How fast does surface deuterium settle after a silane-flow step?

A Si(100) surface grows from SiD₄ at 550 °C. At time zero the SiD₄ flow rises by 2 percent and then stays constant. The task is to find the time constant with which the deuterium coverage approaches its new steady value. Deuterium plays the part of surface hydrogen throughout.

1. The model and its conventions

θ is the number of adsorbed D atoms per surface site, so 0 ≤ θ ≤ 1. Nₛ is the number of sites per area, and growth leaves it unchanged. F is the number of SiD₄ molecules that strike unit area per unit time.

Adsorption needs two free sites, and free sites are distributed at random. A striking molecule therefore reacts with probability S₀(1 − θ)², where S₀ is the value on the bare surface. The later decomposition steps are taken as fast: each reacted molecule promptly leaves four D atoms on surface sites and one Si atom in the crystal.

Deuterium leaves as D₂, at a rate of first order in θ. The constant k counts D atoms: kθNₛ atoms leave unit area per unit time, which makes kθNₛ/2 molecules of D₂. Readsorption of D₂ is left out of the model. Temperature stays constant during the step, and the flux F follows the flow instantly and in proportion.

Stop and predict: which dimensionless group compares supply with removal?

Divide the D balance by Nₛ:

dθ/dt = (4S₀F/Nₛ)(1 − θ)² − kθ.

Taking k out of both terms gives

dθ/dt = k[a(1 − θ)² − θ], with a = 4S₀F/(kNₛ).

The 4 in a is the number of D atoms per SiD₄ molecule. In a steady state the bracket vanishes:

a(1 − θ)² = θ.

Subscript 0 marks the steady state before the step, and subscript 1 the one after it. With ε for the fractional flow step, a₁ = (1 + ε)a₀.

2. Numbers for the model surface

The flux before the step is F = 2 × 10¹⁷ cm⁻² s⁻¹. The other parameters are assumed: S₀ = 10⁻³, Nₛ = 6.8 × 10¹⁴ cm⁻², and k = ν exp(−E/k_BT) with ν = 10¹⁵ s⁻¹ and E = 2.5 eV. All numerical results below belong to this model.

At T = (550 + 273.15) K = 823.15 K these values give k = 0.494 s⁻¹ and a₀ = 2.38. The steady-state condition then gives θ₀ = 0.5288.

3. A wrong attempt

WRONG FROM HERE TO THE END OF THIS SECTION. The argument contains one faulty line. Try to find it.

(i) Before the step, supply equals removal, so the supply term is kθ₀.

(ii) The step multiplies the supply by 1 + ε. From then on the supply is (1 + ε)kθ₀.

(iii) The balance after the step is therefore dθ/dt = (1 + ε)kθ₀ − kθ.

(iv) Its solution with θ(0) = θ₀ is θ(t) = θ₀ + εθ₀[1 − exp(−kt)].

(v) The response time is 1/k at every coverage. For the model surface this is 2.02 s.

Wrong answer: τ = 1/k = 2.02 s.

END OF THE WRONG ATTEMPT.

4. The symptom

Stop and predict: what final coverage does line (iv) claim, and what would it claim if the flow were doubled?

At long times line (iv) gives θ₀(1 + ε). Nothing in lines (i) to (iv) requires ε to be small, so the same argument can be applied to a doubled flow, ε = 1. It then predicts a final coverage of 2θ₀ = 1.06. This exceeds one D atom per site, which the definition of θ forbids.

The small step shows the same fault. Line (iv) claims a final coverage of 0.5394. Put this value into the two terms of the full balance, each divided by k:

supply: a₁(1 − θ)² = 0.5155
removal: θ = 0.5394

Removal exceeds supply, so the coverage would fall from the value at which it was supposed to rest. The claimed end point is not a steady state.

5. The faulty line

Stop and predict: which of the five lines is at fault?

Line (i) is the steady-state condition. Line (iii) follows from line (ii), and line (iv) solves line (iii) correctly. The fault is in line (ii), in the words "from then on".

At the instant of the step θ still equals θ₀, and the supply is indeed (1 + ε)kθ₀. As soon as θ rises, fewer pairs of free sites remain, and the supply falls. The flux is constant after the step, but the adsorption rate is not.

The slip amounts to setting the derivative of the adsorption term with respect to θ to zero. That derivative is

d/dθ [ka(1 − θ)²] = −2ka(1 − θ),

which is negative for a > 0 and θ < 1.

6. The mended derivation

Write θ = θ₁ + δ, where θ₁ is the steady coverage for the new flux. Before doing the algebra, predict the sign: does the change in adsorption help or hinder the return to θ₁?

If δ is positive, extra D blocks sites and lowers the supply. If δ is negative, more sites are free and the supply grows. Both changes push θ back towards θ₁, so adsorption helps, and the relaxation must be faster than k.

Now insert θ = θ₁ + δ into the balance:

dδ/dt = k[a₁(1 − θ₁ − δ)² − θ₁ − δ].

Expand the square:

dδ/dt = k[a₁(1 − θ₁)² − θ₁] − k[1 + 2a₁(1 − θ₁)]δ + ka₁δ².

The first bracket vanishes by the steady-state condition. For a small disturbance the δ² term is dropped, which leaves

dδ/dt = −δ/τ, with 1/τ = k[1 + 2a₁(1 − θ₁)].

Stop and predict: can a₁ be eliminated, so that τ depends on k and the coverage alone?

The steady-state condition gives a₁(1 − θ₁) = θ₁/(1 − θ₁). Hence

1/τ = k[1 + 2θ₁/(1 − θ₁)] = k(1 + θ₁)/(1 − θ₁).

To express the same rate through the flux, use a₁ = θ₁/(1 − θ₁)²:

1 + 4a₁ = [(1 − θ₁)² + 4θ₁]/(1 − θ₁)² = (1 + θ₁)²/(1 − θ₁)².

Since 0 < θ₁ < 1, the positive root applies:

(1 + θ₁)/(1 − θ₁) = √(1 + 4a₁).

The result is

δ(t) = δ(0) exp(−t/τ), 1/τ = k(1 + θ₁)/(1 − θ₁) = k√(1 + 4a₁).

Solving the last relation for the coverage gives a direct formula for the steady state:

θ₁ = [√(1 + 4a₁) − 1]/[√(1 + 4a₁) + 1].

As a₁ → 0 the coverage tends to zero and τ tends to 1/k. This is the limit in which the wrong answer becomes right. For every a₁ > 0 the square root exceeds 1, and τ is shorter than 1/k.

7. A check without the small-disturbance step

Stop and predict: if the δ² term is kept, does the rate k√(1 + 4a₁) disappear from the solution?

It does not. The steady-state condition is a quadratic equation in θ,

a₁θ² − (2a₁ + 1)θ + a₁ = 0.

The product of its roots is 1. One root is θ₁, and the other is θ₂ = 1/θ₁, which lies above 1. The quadratic formula gives their separation as θ₂ − θ₁ = √(1 + 4a₁)/a₁. In factored form the full balance is

dθ/dt = ka₁(θ₁ − θ)(θ₂ − θ).

Define y = (θ₁ − θ)/(θ₂ − θ). Differentiating ln y and inserting the factored balance gives

d(ln y)/dt = −ka₁(θ₂ − θ₁) = −k√(1 + 4a₁).

So y decays as a single exponential with the rate found in section 6, whatever the size of the step. When θ is close to θ₁, the denominator θ₂ − θ is nearly constant, and y is proportional to the disturbance. This recovers the small-disturbance law.

8. The size of the error

For the model surface after the step, a₁ = 2.43 and θ₁ = 0.5321. Before looking at the next line, estimate τ from k and θ₁.

The relaxation time is

τ = 1/[k√(1 + 4a₁)] = 0.6184 s.

The wrong answer was 2.02 s. It is too long by a factor √(1 + 4a₁) = 3.27, an overestimate of 227 percent.

The neglected δ² term can be sized from the expansion in section 6. At time zero its ratio to the linear term has magnitude a₁|δ(0)|/√(1 + 4a₁) = 0.24 percent. Numerical integration of the full balance gives 0.6175 s for the disturbance to fall to 1/e of its initial value, compared with the linear result of 0.6184 s.

The error carries over to waiting times. For the disturbance to shrink to a fraction f, the small-disturbance law requires t = τ ln(1/f). With f = 1 percent this is 2.85 s. Using 1/k in place of τ would give 9.32 s.

The source of the difference is visible in the two parts of 1/τ. Desorption contributes k, and the response of adsorption contributes 2kθ₁/(1 − θ₁). Their ratio is 2θ₁/(1 − θ₁) = 2.27. On this surface the part that the slip omits is the larger one.

9. What the growth rate does

Stop and predict: the flow rises by 2 percent. Does the rate of silicon deposition rise steadily to its new value, or does it overshoot?

Each reacted molecule deposits one Si atom, so the deposition rate per area is J = S₀F(1 − θ)². At the instant of the step θ has not changed, and J jumps by the full fraction ε. The coverage then rises and blocks sites, so J falls back. The deposition rate overshoots.

Its final value follows from the D balance. In a steady state 4J = kθNₛ, so J rises in the long run by the same fraction as θ. To find that fraction for a small step, take the differential of a(1 − θ)² = θ:

(1 − θ)² da = [1 + 2a(1 − θ)] dθ.

Replace (1 − θ)² by θ/a and the bracket by (1 + θ)/(1 − θ):

dθ/θ = [(1 − θ)/(1 + θ)] da/a = kτ da/a.

The lasting fractional rise is therefore εkτ to first order in ε. For the model surface the two steady coverages give a lasting rise of 0.609 percent, after an initial jump of 2 percent.

This also explains the symptom in section 4. The wrong attempt sets kτ = 1 and so predicts that the coverage rises by the full fraction ε.

The D₂ desorption rate kθNₛ/2 follows the coverage. It starts from its old value and rises without overshoot, with the same time constant τ.

After the flow step of 2 percent at 550 °C, the deposition rate jumps and falls back while the coverage rises, until both have grown by the same fraction. The plot shows both from the full balance, each divided by its value before the step, together with the coverage from the wrong attempt. The wrong curve starts with the same slope as the true coverage, but it settles later and too high.

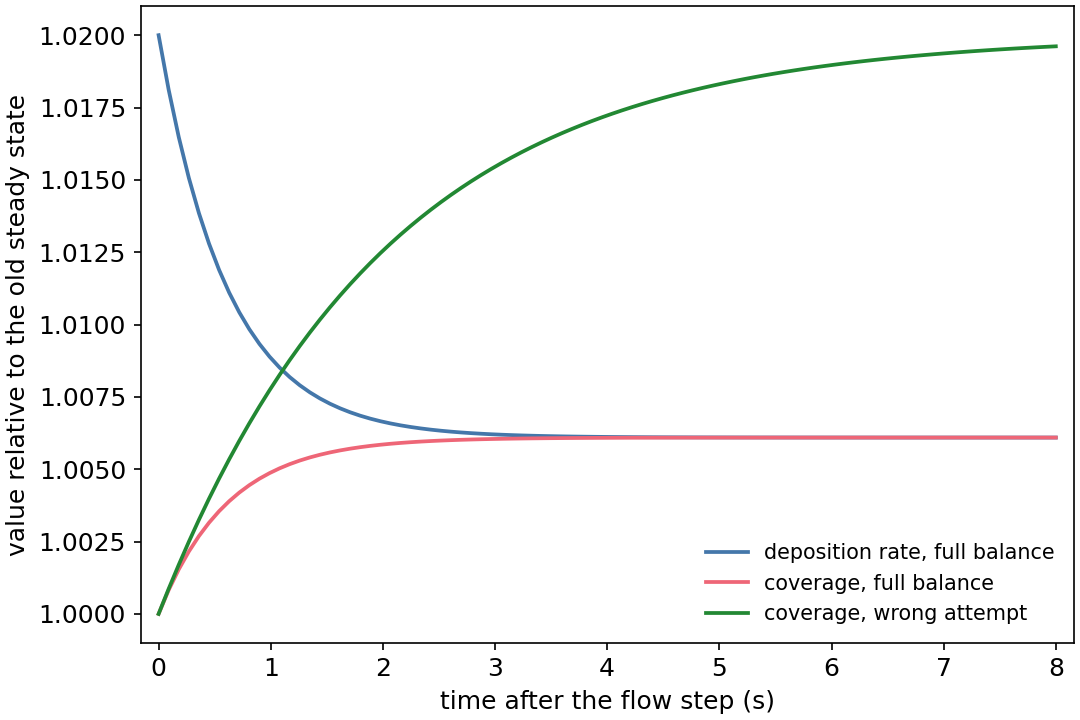

10. Practice, with answers

Problem A. At what coverage is τ half of 1/k?

Set (1 + θ)/(1 − θ) = 2. Then θ = 1/3, and a = θ/(1 − θ)² = 3/4. At this coverage desorption and the response of adsorption contribute equally to 1/τ.

Problem B. Suppose adsorption needed one free site, with all other premises unchanged. Predict whether 1/k would then be right, and derive τ.

The balance becomes dθ/dt = k[a(1 − θ) − θ]. Its derivative with respect to θ is −k(1 + a), so 1/τ = k(1 + a). The steady state a(1 − θ) = θ gives 1 + a = 1/(1 − θ), hence 1/τ = k/(1 − θ). The value 1/k is again wrong for θ > 0. At equal k and θ the two-site rate is larger by the factor 1 + θ.

Problem C. On the model surface of section 2, a made-up reading after a small step at another flux gives τ = 0.5 s. Find the coverage and the flux.

Solving 1/τ = k(1 + θ)/(1 − θ) for θ gives θ = (1 − kτ)/(1 + kτ) = 0.604. Solving 1/τ = k√(1 + 4a) for a gives a = [1/(kτ)² − 1]/4 = 3.85. Since a is proportional to F at fixed temperature, the flux is F = 3.23 × 10¹⁷ cm⁻² s⁻¹.

Problem D. The relaxation rate is recorded at several temperatures at constant F, and ln(1/τ) is plotted against 1/(k_BT). Take S₀, Nₛ and ν as independent of temperature. Does the slope give −E?

Write g = 4S₀F/Nₛ, which does not depend on temperature here. Since a = g/k, the relaxation rate is 1/τ = √(k² + 4kg). Differentiation gives

d ln(1/τ)/d ln k = (k + 2g)/(k + 4g) = (1 + 2a)/(1 + 4a).

Because ln k has slope −E, the plot has the local slope −E(1 + 2a)/(1 + 4a). For the model surface after the step, the apparent activation energy is 1.37 eV, while the assumed E is 2.5 eV. Identifying τ with 1/k would turn the error in time into an error in the desorption energy.